# Counterintuitive orbital mixing, inferred from levels and populations

## The model and the data

Take a square-planar model of $\mathrm{CuCl_4^{2-}}$ with copper at the origin and the chlorine atoms on the $x$ and $y$ axes. Keep the Cl 3s and Cu 4p orbitals, and set all overlaps and Hamiltonian elements between different chlorine atoms to zero. By symmetry, the copper orbital $\chi_j=4p_x$ then couples to one combination of 3s orbitals,

$$\chi_i=\frac{s_{+x}-s_{-x}}{\sqrt2},$$

and the orbitals along $y$ repeat this two-orbital block. The overlap $S$ and the coupling $H_{ij}$ are both $\sqrt2$ times those of one Cu–Cl pair, while $H_{ii}$ is the energy of a single 3s orbital. The two diagonal elements and the ratio $h=H_{ij}/S$ are therefore those of an atomic pair.

The orbitals are real and normalised, with phases chosen so that $0<S<1$. Energies are measured from an electron at rest at infinity, and $H_{ii}<H_{jj}<0$. The levels $E_-<E_+$ solve

$$\mathbf H\mathbf c=E\,\mathbf S\mathbf c,\qquad \mathbf H=\begin{pmatrix}H_{ii}&H_{ij}\\H_{ij}&H_{jj}\end{pmatrix},\qquad \mathbf S=\begin{pmatrix}1&S\\S&1\end{pmatrix}.$$

Define the mean energy $\bar H$, the asymmetry $D$ and a coupling factor $\kappa$, taken as positive, by

$$\bar H=\frac{H_{ii}+H_{jj}}2,\qquad D=\frac{H_{ii}-H_{jj}}{H_{ii}+H_{jj}},\qquad H_{ij}=\kappa S\bar H .$$

The premises give $0<D<1$. The Wolfsberg–Helmholz rule sets $\kappa$ equal to a constant $K$.

Normalise the lower orbital by $c_i^2+c_j^2+2c_ic_jS=1$. Per electron in this orbital, the Mulliken overlap population $p$ and the gross population $q$ of Cu 4p are

$$p=2c_ic_jS,\qquad q=c_j^2+c_ic_jS .$$

The following data were made for this exercise and rounded to the last digit shown.

| Quantity | Set A | Set B |
|---|---|---|
| $E_-$ (eV) | −30.01 | −30.08 |
| $E_+$ (eV) | 0.46 | 2.07 |
| $q$ | −0.00496 | 0.02158 |
| $p$ | −0.01036 | 0.03726 |

Set A comes from the Wolfsberg–Helmholz rule. Set B comes from the same $H_{ii}$, $H_{jj}$ and $S$ with another rule for $\kappa$. Your task is to find $H_{ii}$, $H_{jj}$, $S$ and $\kappa$ from each set, with error bounds, and to explain why the populations change sign.

## Step 1. What decides the phase

> **Predict.** In set A the overlap population is negative, so the lower orbital is out of phase between Cl and Cu. Does its energy lie above or below $H_{ii}$? Which combination of matrix elements fixes the phase?

Write

$$x=H_{ii}-E,\qquad \Delta=H_{jj}-H_{ii}>0,\qquad V=H_{ij}-H_{ii}S .$$

The off-diagonal element of $\mathbf H-E\mathbf S$ becomes $V+xS$, and the secular equation is

$$f(x)=x(\Delta+x)-(V+xS)^2=0 .$$

This parabola opens upward, because $1-S^2>0$, and $f(0)=-V^2$. For $V\neq0$ it has one negative and one positive root, and the positive root belongs to $E_-$. Hence $E_-<H_{ii}$ for either sign of $V$: the level is lowered even when the mixing is out of phase.

The second row of the eigenvalue equation gives the mixing ratio of the lower orbital,

$$t=\frac{c_j}{c_i}=-\frac{V+xS}{\Delta+x}.\tag{1}$$

If $V>0$, numerator and denominator are positive and $t<0$. If $V<0$, evaluate $f$ at the positive point $x_0=-V/S$, where $f(x_0)=x_0(\Delta+x_0)>0$. The positive root then lies below $x_0$, so $V+xS<0$ and $t>0$. Thus, at any strength of the coupling,

$$\text{the upper orbital mixes out of phase into the lower level}\iff H_{ij}-H_{ii}S>0 .\tag{2}$$

This case is called counterintuitive orbital mixing.

## Step 2. The threshold

> **Predict.** With $H_{ij}=\kappa S\bar H$ and a fixed $\kappa$, could a smaller overlap restore in-phase mixing?

Insert $H_{ii}=\bar H(1+D)$ into $V$ and use $\bar H<0$:

$$V=S\,|\bar H|\,M,\qquad M=1+D-\kappa .\tag{3}$$

The overlap scales $V$ but cannot change its sign, which is that of the margin $M$. Since $H_{jj}/H_{ii}=(1-D)/(1+D)$ falls as $D$ rises, condition (2) becomes

$$D>\kappa-1\iff\frac{H_{jj}}{H_{ii}}<\frac2\kappa-1 .\tag{4}$$

The gross population is $q=c_i^2\,t\,(t+S)$. Equations (1) and (3), with $\Delta=2D|\bar H|$, give

$$t+S=\frac{S\,|\bar H|\,(\kappa-1+D)}{\Delta+x},$$

which is positive for $\kappa\ge1$. In that range $q$ and $p$ both have the sign of $t$. The negative Cu 4p population of set A and its negative overlap population therefore have the same cause.

## Step 3. The overlap from the populations

> **Predict.** The data list neither coefficients nor an overlap. Can $p$ and $q$ supply them without the energies?

They can. Subtracting $p/2$ from each gross population leaves the net populations

$$n_j=c_j^2=q-\frac p2,\qquad n_i=c_i^2=1-q-\frac p2 .$$

For $p\neq0$, the definition of $p$ and the convention $S>0$ then give

$$S=\frac{|p|}{2\sqrt{n_in_j}},\qquad t=\frac{p}{2Sn_i}.\tag{5}$$

Set A yields $n_j=$ 0.00022, $S=$ 0.347 and $t=$ -0.0148. Set B yields $n_j=$ 0.00295, $S=$ 0.3501 and $t=$ 0.0554. In set A, $n_j$ is less than a tenth of $|q|$, so the subtraction has cost significant figures.

## Step 4. The Hamiltonian from the levels

> **Predict.** Nothing is given about the coefficients of the upper orbital. Are they needed to rebuild $\mathbf H$?

Collect the two normalised eigenvectors as the columns of $\mathbf C$. Orthonormality, $\mathbf C^{T}\mathbf S\mathbf C=\mathbf 1$, implies $\mathbf C\mathbf C^{T}=\mathbf S^{-1}$. With $\mathbf u=\mathbf S\mathbf c_-$ and $\mathbf v=\mathbf S\mathbf c_+$, this relation and the eigenvalue equation give

$$\mathbf S=\mathbf u\mathbf u^{T}+\mathbf v\mathbf v^{T},\qquad \mathbf H=E_-\mathbf u\mathbf u^{T}+E_+\mathbf v\mathbf v^{T}.$$

Eliminating $\mathbf v\mathbf v^{T}$ removes the upper orbital:

$$\mathbf H=E_+\mathbf S-G\,\mathbf u\mathbf u^{T},\qquad G=E_+-E_- .$$

The components $u_i=c_i+Sc_j$ and $u_j=c_j+Sc_i$ satisfy $c_iu_i=1-q$ and $c_ju_j=q$. Each unknown energy therefore takes the same form,

$$H_{ii}=E_+-Gw_i,\qquad H_{jj}=E_+-Gw_j,\qquad h=E_+-Gw_h,\tag{6}$$

with weights fixed by the populations:

$$w_i=u_i^2=\frac{(1-q)^2}{n_i},\qquad w_j=u_j^2=\frac{q^2}{n_j},\qquad w_h=\frac{u_iu_j}{S}=\frac{2q(1-q)}{p}.$$

Finally $\kappa=h/\bar H$. For $p\ne0$, four data thus determine the four parameters uniquely. Evaluate the weights yourself and compare:

| Weight | Set A | Set B |
|---|---|---|
| $w_i$ | 0.99981 | 0.99741 |
| $w_j$ | 0.1118 | 0.1579 |
| $w_h$ | 0.9623 | 1.1333 |

The coupling factors follow as $\kappa_A=$ 1.752 and $\kappa_B=$ 2.083.

## Step 5. How the rounding errors carry through

> **Predict.** Both sets are rounded alike. Which one determines $H_{jj}$ more tightly, and what happens to the inversion at the threshold $V=0$?

Rounding leaves each energy uncertain by at most 0.005 eV and each population by at most 0.000005. Work to first order in these errors. For a result $Y$ that depends on data $y_k$ with error limits $\varepsilon_k$, the largest first-order error is

$$\varepsilon_Y=\sum_k\left|\frac{\partial Y}{\partial y_k}\right|\varepsilon_k .\tag{7}$$

Logarithmic differentiation of (5) gives

$$\frac{\delta S}{S}=\frac{\delta p}{p}+\frac{\delta q+\delta p/2}{2n_i}-\frac{\delta q-\delta p/2}{2n_j}.$$

Each energy $X$ in (6), with its weight $w$, changes by

$$\delta X=w\,\delta E_-+(1-w)\,\delta E_+-G\,\delta w .$$

With the abbreviations $a=(1-q)/n_i$ and $b=q/n_j$, the weights change by

$$\delta w_i=(a^2-2a)\,\delta q+\frac{a^2}{2}\,\delta p,$$

$$\delta w_j=(2b-b^2)\,\delta q+\frac{b^2}{2}\,\delta p,$$

$$\delta w_h=\frac{2(1-2q)}{p}\,\delta q-\frac{w_h}{p}\,\delta p .$$

The derived parameters follow from $\delta\bar H=(\delta H_{ii}+\delta H_{jj})/2$:

$$\delta\kappa=\frac{\delta h-\kappa\,\delta\bar H}{\bar H},\qquad \delta D=\frac{(1-D)\,\delta H_{ii}-(1+D)\,\delta H_{jj}}{2\bar H},\qquad \delta M=\delta D-\delta\kappa .$$

For each result, collect the coefficients of $\delta E_-$, $\delta E_+$, $\delta q$ and $\delta p$ first, and then take absolute values as in (7).

| Parameter | From set A | From set B |
|---|---|---|
| $H_{ii}$ (eV) | -30.004 ± 0.005 | -29.997 ± 0.005 |
| $H_{jj}$ (eV) | -2.95 ± 0.13 | -3.005 ± 0.016 |
| $h$ (eV) | -28.86 ± 0.05 | -34.367 ± 0.019 |
| $S$ | 0.347 ± 0.006 | 0.3501 ± 0.0005 |
| $D$ | 0.821 ± 0.007 | 0.8179 ± 0.0008 |
| $\kappa$ | 1.752 ± 0.004 | 2.0827 ± 0.0018 |
| $M$ | 0.069 ± 0.003 | -0.2649 ± 0.0010 |

The two sets agree on $H_{ii}$, $H_{jj}$ and $S$ within their combined bounds, and they disagree on $\kappa$.

Set B fixes $H_{jj}$ more tightly. The reason lies in $b=1+S/t$, which is −22.5 for set A and 7.32 for set B. Population errors enter $w_j$ through $b^2$, so their effect grows as $S^2/t^2$ when the mixing tends to zero.

At $V=0$ the inversion fails. There $t=p=q=0$, and the roots of $f$ give

$$E_-=H_{ii},\qquad E_+=\frac{H_{jj}-S^2H_{ii}}{1-S^2}.$$

The data then fix one combination of $H_{jj}$ and $S$, and cannot separate the two.

> **Predict.** Is the bound on $M$ the sum of the bounds on $D$ and $\kappa$?

For set A that sum is 0.011, whereas the bound on $M$ is 0.003. An error in $q$ or $p$ moves $D$ and $\kappa$ in the same direction, so part of it cancels in their difference. In both sets $|M|$ exceeds ten times its bound, with $M>0$ in A and $M<0$ in B, as (2) and (3) require from the signs of $p$.

## Step 6. The weighted rule

The interval found for $\kappa_A$ contains the round value 1.75, which we now take as the assumed constant, $K=7/4$. Condition (4) for out-of-phase mixing then reads

$$D>\frac34\iff\frac{H_{jj}}{H_{ii}}<\frac2K-1=\frac17 .$$

Set A gives $H_{jj}/H_{ii}=$ 0.098, below the threshold of 0.143. At the inferred $H_{ii}$, the model's Cu 4p level would have to lie below -4.29 eV for this rule to give in-phase mixing.

> **Predict.** Let $\kappa$ depend on $D$. What must it satisfy to exclude counterintuitive mixing for every pair of negative orbital energies? Could a constant do it?

By (3) the requirement is $\kappa\ge1+D$ throughout $0<D<1$. A constant would have to be at least 2, which would also change the coupling between orbitals of equal energy. The weighted $H_{ij}$ formula uses instead

$$H_{ij}=K'S\bar H,\qquad K'=K+D^2+D^4(1-K).\tag{8}$$

This factor equals $K$ at $D=0$ and 2 at $D=1$. Subtract $1+D$ and factorise:

$$K'-1-D=(K-1)(1-D^4)-D(1-D)=(1-D)\left[(K-1)(1+D+D^2+D^3)-D\right].$$

For $K=7/4$ this becomes

$$K'-1-D=\tfrac14(1-D)\left(3-D+3D^2+3D^3\right).$$

On $0\le D\le1$ the last factor is at least 2, because $3-D\ge2$ and the other terms are not negative. Since $K'$ is even in $D$, the order of the labels does not matter, and

$$K'\ge1+|D|\qquad\text{for }|D|\le1,$$

with equality at $|D|=1$ and strict inequality inside. With two negative orbital energies, the weighted formula at $K=7/4$ therefore gives $V<0$ and an in-phase lower orbital for any $0<S<1$. The proof uses a two-orbital block whose diagonal elements are the ones that enter $D$. It thus covers an atomic pair, and it covers our group orbital because the Cl–Cl elements were set to zero.

## Step 7. Testing set B

> **Predict.** If set B was made with (8) and the same $K$ as set A, what value of $\kappa_B$ does set A lead you to expect?

Insert $\kappa_A$ for $K$, and the $D$ of set A, into (8). The error follows from

$$\delta K'=(1-D^4)\,\delta\kappa+\left[2D+4D^3(1-K)\right]\delta D,$$

again collected datum by datum before (7) is applied. The prediction is $K'=$ 2.0842 ± 0.0021. Set B gave, independently, $\kappa_B=$ 2.0827 ± 0.0018. The intervals overlap, so set B is consistent with the weighted formula. The change of rule takes $V$ from 0.40 eV to -1.53 eV, and this reversal of sign turns both populations positive.

The plot below shows $\kappa$ against $D$ for the two rules at $K=$ 1.75, together with the threshold $\kappa=1+D$, below which the mixing is out of phase. The constant Wolfsberg–Helmholz factor lies below the threshold for $D>$ 0.75, whereas the weighted factor $K'$ stays above it and meets it only at $D=1$. The points inferred from sets A and B have the same $D$ within their bounds but fall on opposite sides of the threshold.

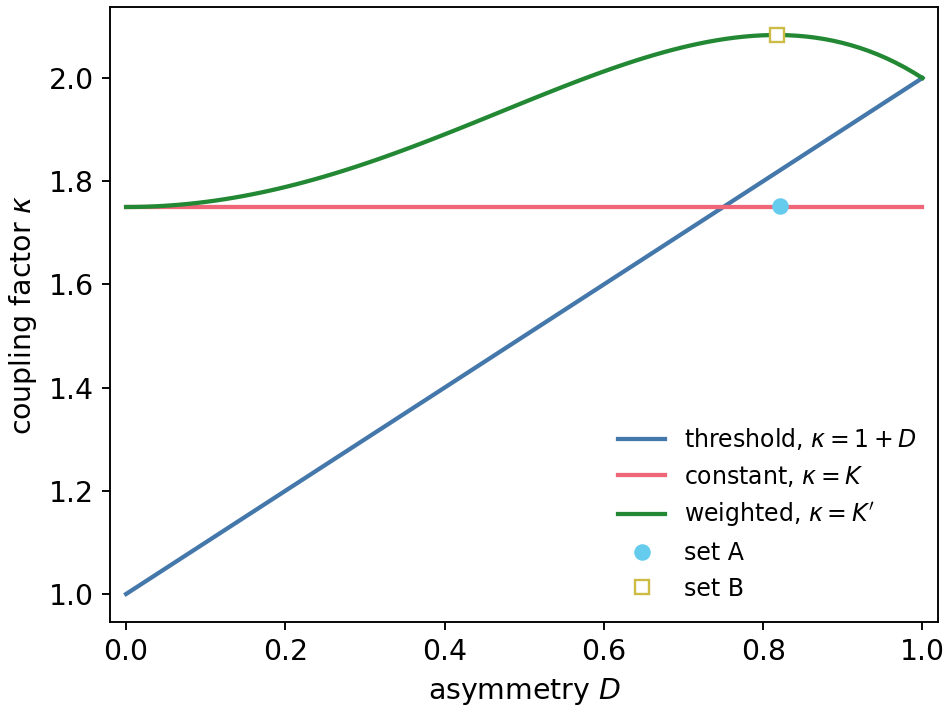

The data were made from the assumed model values $H_{ii}=$ −30.0 eV, $H_{jj}=$ −3.0 eV, $S=$ 0.35 and $K=$ 1.75, with $\kappa=K$ for set A and $\kappa=K'=$ 2.0833 for set B. For both sets, the inferred $H_{ii}$, $H_{jj}$, $S$ and $\kappa$ each lie within their bounds of these values.